\section*{Appendix: Precision of reactivity inferred from a normalised interwafer map}

Silane deposits polysilicon through the overall reaction $\mathrm{SiH_4 \to Si + 2H_2}$ in the gap between two parallel, coaxial wafers of radius $R$. The gap, measured from face to face, has width $w$. The premises are as follows.
\begin{itemize}
\item The state is steady and isothermal, and silane is dilute in a carrier gas, so that it moves by diffusion with a constant coefficient $D$.
\item Silane reacts on the wafer faces and not in the gas. Each of the two faces consumes $kC$ molecules per unit area and time, where $C$ is the silane concentration at the face and $k$, a velocity, is the reactivity.
\item The concentration at the wafer edge does not depend on the azimuth.
\end{itemize}
The radial coordinate is $r$, and the abbreviations are
\begin{equation}
x=\frac{r}{R},\qquad u=x^2,\qquad p=\phi^2=\frac{2kR^2}{Dw}.
\label{eq:defs}
\end{equation}
$I_n$ denotes the modified Bessel function of the first kind, and $\ln$ is the natural logarithm. A standard error is the standard deviation of an estimate, taken to first order in the measurement noise.

\subsection*{Problem 1. The growth-rate profile}
Take $C$ as uniform across the gap and equal to $C_R$ at $r=R$. Find the growth rate $G(r)$.

\paragraph{Solution.}
Through a cylinder of radius $r$ and height $w$, silane diffuses inward at the rate $2\pi r w D\,dC/dr$. In the ring between $r$ and $r+dr$ the two faces consume $2kC\cdot 2\pi r\,dr$. The balance of the ring is therefore
\begin{equation}
\frac{Dw}{r}\frac{d}{dr}\left(r\frac{dC}{dr}\right)=2kC .
\label{eq:balance}
\end{equation}
With $x=r/R$ this becomes
\begin{equation}
\frac1x\frac{d}{dx}\left(x\frac{dC}{dx}\right)=\phi^2 C .
\end{equation}
Its two independent solutions are $I_0(\phi x)$ and $K_0(\phi x)$. The second diverges at $x=0$ and is excluded because the concentration is finite. The edge condition fixes the factor of the first. Each consumed molecule adds one silicon atom, which occupies a volume $v$ in the film, so that $G=vkC$ and
\begin{equation}
G(r)=vkC_R\,\frac{I_0(\phi r/R)}{I_0(\phi)} .
\label{eq:G}
\end{equation}

\subsection*{Problem 2. Concentration differences across the gap}
Let $z$ run from $-w/2$ to $w/2$ across the gap. Drop the assumption that $C$ is uniform in $z$, and find the leading change in the parameter of the profile. Let the concentration entering at the edge have the $z$ dependence of the solution found.

\paragraph{Solution.}
In the gas $C$ obeys Laplace's equation. A solution that is even in $z$ and finite on the axis is
\begin{equation}
C(r,z)=C_0\cos(qz)\,I_0(qr),
\end{equation}
because the radial part of the Laplacian gives $+q^2C$ and the axial part gives $-q^2C$. At the face $z=w/2$ the diffusive flux equals the consumption, $-D\,\partial C/\partial z=kC$. With $b=qw/2$ this condition reads
\begin{equation}
b\tan b=\beta,\qquad \beta=\frac{kw}{2D}=\frac{\phi^2w^2}{4R^2}.
\label{eq:gap}
\end{equation}
The left side rises from zero to infinity for $0<b<\pi/2$, so there is one root in this interval, and there $C$ is positive. For small $\beta$ the expansion $b\tan b=b^2+b^4/3+\dots$ gives $b^2=\beta-\beta^2/3+\dots$. The growth rate is again proportional to a Bessel function $I_0(qr)$, now with
\begin{equation}
q^2R^2=\frac{4R^2b^2}{w^2}=\phi^2\left(1-\frac{\beta}{3}+\dots\right).
\label{eq:gapcorr}
\end{equation}
The uniform-gap profile is thus the limit $\beta\to0$, and the leading relative change of its parameter is $-\beta/3$. The following problems use this limit.

\subsection*{Problem 3. What the shape determines}
A map is normalised when all its readings are divided by one common number. Suppose that such a map is free of noise and that $R$ and $w$ are known. Which combination of $k$, $D$ and $C_R$ can be recovered?

\paragraph{Solution.}
Normalisation removes the prefactor of Eq.~\eqref{eq:G}. What remains is the shape
\begin{equation}
\frac{G(r)}{G(0)}=I_0(\sqrt{p}\,x)=\sum_{m=0}^{\infty}\frac{(p\,x^2)^m}{4^m(m!)^2}.
\label{eq:shape}
\end{equation}
At $x=1$ every term with $m\ge1$ increases with $p$. The ratio of edge to centre therefore belongs to one value of $p$, and the map determines
\begin{equation}
\frac{k}{D}=\frac{p\,w}{2R^2}.
\label{eq:kD}
\end{equation}
It determines nothing further about the three quantities. The replacement $k\to\lambda k$, $D\to\lambda D$ with any $\lambda>0$ leaves $p$ and hence the whole shape unchanged, and $C_R$ does not occur in the shape at all.

Absolute thicknesses do not separate $k$ from $D$ either as long as $C_R$ is unknown. The replacement above, combined with $C_R\to C_R/\lambda$, also preserves the prefactor $vkC_R/I_0(\phi)$. A separate value of $D$, or an absolute growth rate together with $C_R$ and $v$, removes the ambiguity.

\subsection*{Problem 4. Fitting a map of unknown scale}
The growth rate is read at $N$ points $u_i$. The readings carry independent relative errors of mean zero and standard deviation $s$. Find the standard error of $p$ when the scale of the map is fitted along with it.

\paragraph{Solution.}
Write the normalised readings as $g_i=A\,I_0(\sqrt{pu_i})(1+s\xi_i)$, where the $\xi_i$ are independent with mean zero and unit variance, and $A$ contains the unknown scale. To first order in $s$,
\begin{equation}
\ln g_i=a+f(u_i,p)+s\xi_i,\qquad f(u,p)=\ln I_0(\sqrt{pu}),\qquad a=\ln A .
\label{eq:model}
\end{equation}
Division of the map by another common number, such as its own mean, shifts every $\ln g_i$ equally. The fitted $a$ takes up this shift and the fitted $p$ stays the same.

Least squares minimises the sum of $[\ln g_i-a-f(u_i,p)]^2$. Let $\delta a$ and $\delta p$ be the deviations of the fitted from the true parameters, and let $S_i=\partial f(u_i,p)/\partial p$. To first order in $s$ the conditions for the minimum are
\begin{equation}
\begin{pmatrix}N&\sum S_i\\ \sum S_i&\sum S_i^2\end{pmatrix}
\begin{pmatrix}\delta a\\ \delta p\end{pmatrix}
=s\begin{pmatrix}\sum\xi_i\\ \sum S_i\xi_i\end{pmatrix}.
\label{eq:normal}
\end{equation}
Elimination of $\delta a$ gives, with the mean $\bar S=\sum S_i/N$,
\begin{equation}
\delta p=s\,\frac{\sum(S_i-\bar S)\xi_i}{\sum(S_i-\bar S)^2}.
\end{equation}
Since the $\xi_i$ are independent with unit variance, the standard error $\sigma_p$ follows as
\begin{equation}
\sigma_p^2=\frac{s^2}{\sum(S_i-\bar S)^2}.
\label{eq:sigma}
\end{equation}
The part of the sensitivity that is the same at all points cancels, because a change of scale imitates it. If the factor $A$ is known, $\delta a=0$ and the second row of Eq.~\eqref{eq:normal} gives $\sigma_p^2=s^2/\sum S_i^2$ instead.

\subsection*{Problem 5. The sensitivity for small $\phi$}
Find $S=\partial f/\partial p$ and its expansion to first order in $p$.

\paragraph{Solution.}
Because $I_0'=I_1$, the chain rule gives
\begin{equation}
S(u,p)=\frac{\sqrt u}{2\sqrt p}\,\frac{I_1(\sqrt{pu})}{I_0(\sqrt{pu})}.
\label{eq:S}
\end{equation}
For the expansion put $t=pu/4$. Equation~\eqref{eq:shape} gives $I_0=1+t+t^2/4+\dots$, and the logarithm is
\begin{equation}
f=t+\frac{t^2}{4}-\frac{t^2}{2}+\dots=\frac{pu}{4}-\frac{p^2u^2}{64}+\dots
\end{equation}
Differentiation with respect to $p$ yields
\begin{equation}
S(u,p)=\frac u4-\frac{p\,u^2}{32}+\dots
\label{eq:Sexp}
\end{equation}
For small $\phi$ the logarithm of the map is a straight line in $u=r^2/R^2$ with slope $p/4$, and the fit of $p$ is the fit of this slope.

\subsection*{Problem 6. Area-uniform points}
Place the $N$ points so that each stands for the same area of the wafer. Find the relative standard error of $\phi^2$ for small $\phi$ and large $N$. What does the unknown scale cost, and which placement of the points would give the smallest error?

\paragraph{Solution.}
The fraction of the wafer area inside radius $r$ is $r^2/R^2=u$. Equal areas are therefore equal intervals of $u$, and the points lie at their midpoints,
\begin{equation}
u_i=\frac{i-1/2}{N},\qquad i=1,\dots,N .
\label{eq:points}
\end{equation}
The azimuths are free because $G$ does not depend on them. The mean of the $u_i$ is $1/2$, and summation gives
\begin{equation}
\sum_{i=1}^N\left(u_i-\frac12\right)^2=\frac{N^2-1}{12N}.
\label{eq:sum}
\end{equation}
With $S_i=u_i/4$, the sum in Eq.~\eqref{eq:sigma} is one sixteenth of this, which tends to $N/192$ for large $N$. Hence $\sigma_p=s\sqrt{192/N}$, and division by $p=\phi^2$ gives
\begin{equation}
\boxed{\;\frac{\sigma_{\phi^2}}{\phi^2}=\frac{8\sqrt3\,s}{\phi^2\sqrt N}\;}
\label{eq:result}
\end{equation}
By Eq.~\eqref{eq:kD} this is also the relative standard error of $k/D$ when $R$ and $w$ are known exactly.

\emph{Cost of the scale.} If $A$, the growth rate at the centre in the units of the map, is known, the sum to use is $\sum S_i^2$. For large $N$ it tends to $N\int_0^1(u/4)^2\,du=N/48$. The standard error is then $4\sqrt3\,s/\sqrt N$, so the unknown scale doubles the error.

\emph{Best placement.} All points satisfy $0\le u\le1$, so $(u_i-1/2)^2\le1/4$. The sum of squares about the mean is no larger than that about $1/2$, and therefore no larger than $N/4$. For even $N$ the bound is reached with half of the readings at the centre and half at the edge. This gives $\sigma_p=8s/\sqrt N$, smaller than the area-uniform value by the factor $\sqrt3$.

\emph{Precision and uniformity.} The relative excess of the edge over the centre is $\Delta=I_0(\phi)-1=\phi^2/4+\dots$. To leading order Eq.~\eqref{eq:result} becomes
\begin{equation}
\frac{\sigma_{\phi^2}}{\phi^2}=\frac{2\sqrt3\,s}{\Delta\sqrt N}.
\label{eq:delta}
\end{equation}
To this order, at fixed $s$ and $N$, half the excess $\Delta$ gives twice the relative standard error of $k/D$.

\subsection*{Problem 7. The first correction in $\phi^2$}
Extend Eq.~\eqref{eq:result} by one order in $\phi^2$ for large $N$.

\paragraph{Solution.}
For large $N$ the sum in Eq.~\eqref{eq:sigma} is $N$ times the variance of $S$ for $u$ uniform between 0 and 1. The moments of $u$ give
\begin{equation}
\mathrm{Var}(u)=\frac13-\frac14=\frac1{12},\qquad
\mathrm{Cov}(u,u^2)=\frac14-\frac12\cdot\frac13=\frac1{12}.
\end{equation}
From Eq.~\eqref{eq:Sexp}, to first order in $p$,
\begin{equation}
\mathrm{Var}(S)=\frac1{16}\cdot\frac1{12}-2\cdot\frac14\cdot\frac{p}{32}\cdot\frac1{12}
=\frac1{192}\left(1-\frac p4\right).
\label{eq:var}
\end{equation}
The inverse square root turns $1-p/4$ into $1+p/8$, so that
\begin{equation}
\frac{\sigma_{\phi^2}}{\phi^2}=\frac{8\sqrt3\,s}{\phi^2\sqrt N}\left(1+\frac{\phi^2}{8}+\dots\right).
\label{eq:corrected}
\end{equation}
The correction is positive because $\ln I_0$ bends below its initial straight line in $u$, which lowers the sensitivity near the edge.

The plot below shows the relative standard error against $\phi^2$ for 49 area-uniform points and a relative noise $s$ of 0.5\,\%, from Eq.~\eqref{eq:result}, from Eq.~\eqref{eq:corrected} and from the direct sum in Eq.~\eqref{eq:sigma} with the full sensitivity of Eq.~\eqref{eq:S}. All three fall as $\phi^2$ grows, but the leading order drops increasingly below the direct sum. The first correction removes most of this gap and ends slightly above the direct sum.

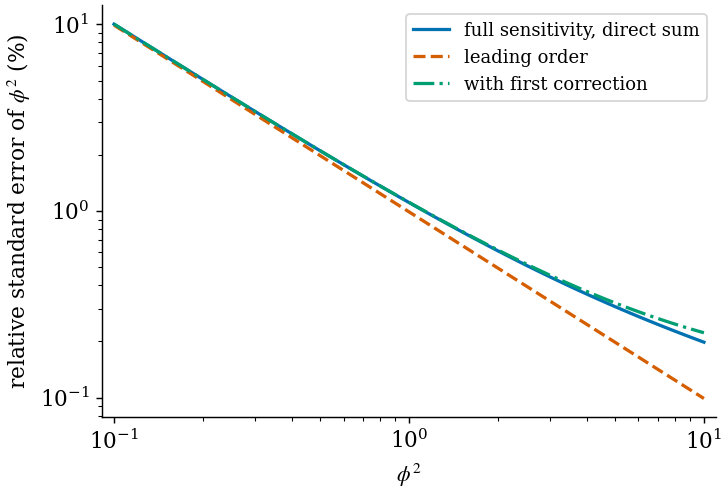

\subsection*{Problem 8. Silane polysilicon on closely spaced wafers}
Wafers of 200 mm diameter stand with gaps of 5 mm. A polysilicon film grown from dilute silane is read at 49 area-uniform points with a relative noise of 0.5\,\%. The fit to the normalised map returns $\phi^2=$ 0.1.
\begin{enumerate}
\item[(a)] Find $k/D$ and its relative standard error.
\item[(b)] Find $k$ for an assumed diffusion coefficient of 2000 cm$^2$/s with an assumed relative standard error of 20\,\%, independent of the map.
\item[(c)] How many points bring the relative standard error of $k/D$ down to 5\,\%?
\item[(d)] How does the precision change with the gap and the wafer radius?
\end{enumerate}

\paragraph{Solution.}
(a) With $R=$ 100 mm, Eq.~\eqref{eq:kD} gives $k/D=$ 0.0250 m$^{-1}$. Equation~\eqref{eq:result}, evaluated at the fitted $\phi^2$, gives a relative standard error of 9.90\,\%, and the correction of Eq.~\eqref{eq:corrected} changes it to 10.0\,\%. Direct summation of Eq.~\eqref{eq:sigma} over the 49 points, with the full sensitivity of Eq.~\eqref{eq:S}, gives 10.0\,\%.

The edge of this film is thicker than its centre by 2.52\,\%, and the whole information on $k/D$ lies in this difference and in the curve that leads to it. The relative change by concentration differences across the gap, $\beta/3=\phi^2w^2/(12R^2)$, is 0.00208\,\%. This is less than a thousandth of the statistical error, so the uniform-gap profile suffices here.

(b) The reactivity is the product of $k/D$ and $D$, which gives $k=$ 0.500 cm/s for the model with the assumed $D$. For independent factors the squares of the relative errors add to first order:
\begin{equation}
\frac{\sigma_k}{k}=\sqrt{\left(\frac{\sigma_{\phi^2}}{\phi^2}\right)^2+\left(\frac{\sigma_D}{D}\right)^2}.
\label{eq:kerr}
\end{equation}
The result is 22.4\,\%. The assumed error of $D$ is the larger of the two contributions. Even with infinitely many map points, $\sigma_k/k$ would not fall below 20\,\%.

(c) Let $\varepsilon$ be the required relative standard error. Solved for the number of points, Eq.~\eqref{eq:corrected} reads
\begin{equation}
N\ge\frac{192\,s^2}{\phi^4\varepsilon^2}\left(1+\frac{\phi^2}{8}\right)^2 .
\label{eq:Nneed}
\end{equation}
The smallest integer that satisfies this is 197.

(d) At fixed $k$ and $D$, Eq.~\eqref{eq:defs} makes $\phi^2$ proportional to $R^2/w$. To leading order the relative standard error of $k/D$ is then
\begin{equation}
\frac{\sigma_{k/D}}{k/D}=\frac{4\sqrt3\,s}{\sqrt N}\,\frac{Dw}{kR^2}.
\label{eq:scale}
\end{equation}
Half the gap gives half the relative error, and twice the radius at the same gap gives a quarter of it. The edge excess $\Delta$ grows by the inverse factors, 2 and 4. A test stack with a reduced gap therefore measures $k/D$ more precisely than the uniform production stack, and Eq.~\eqref{eq:defs} carries the value of $k/D$ back to the production gap at the same temperature, pressure and gas composition.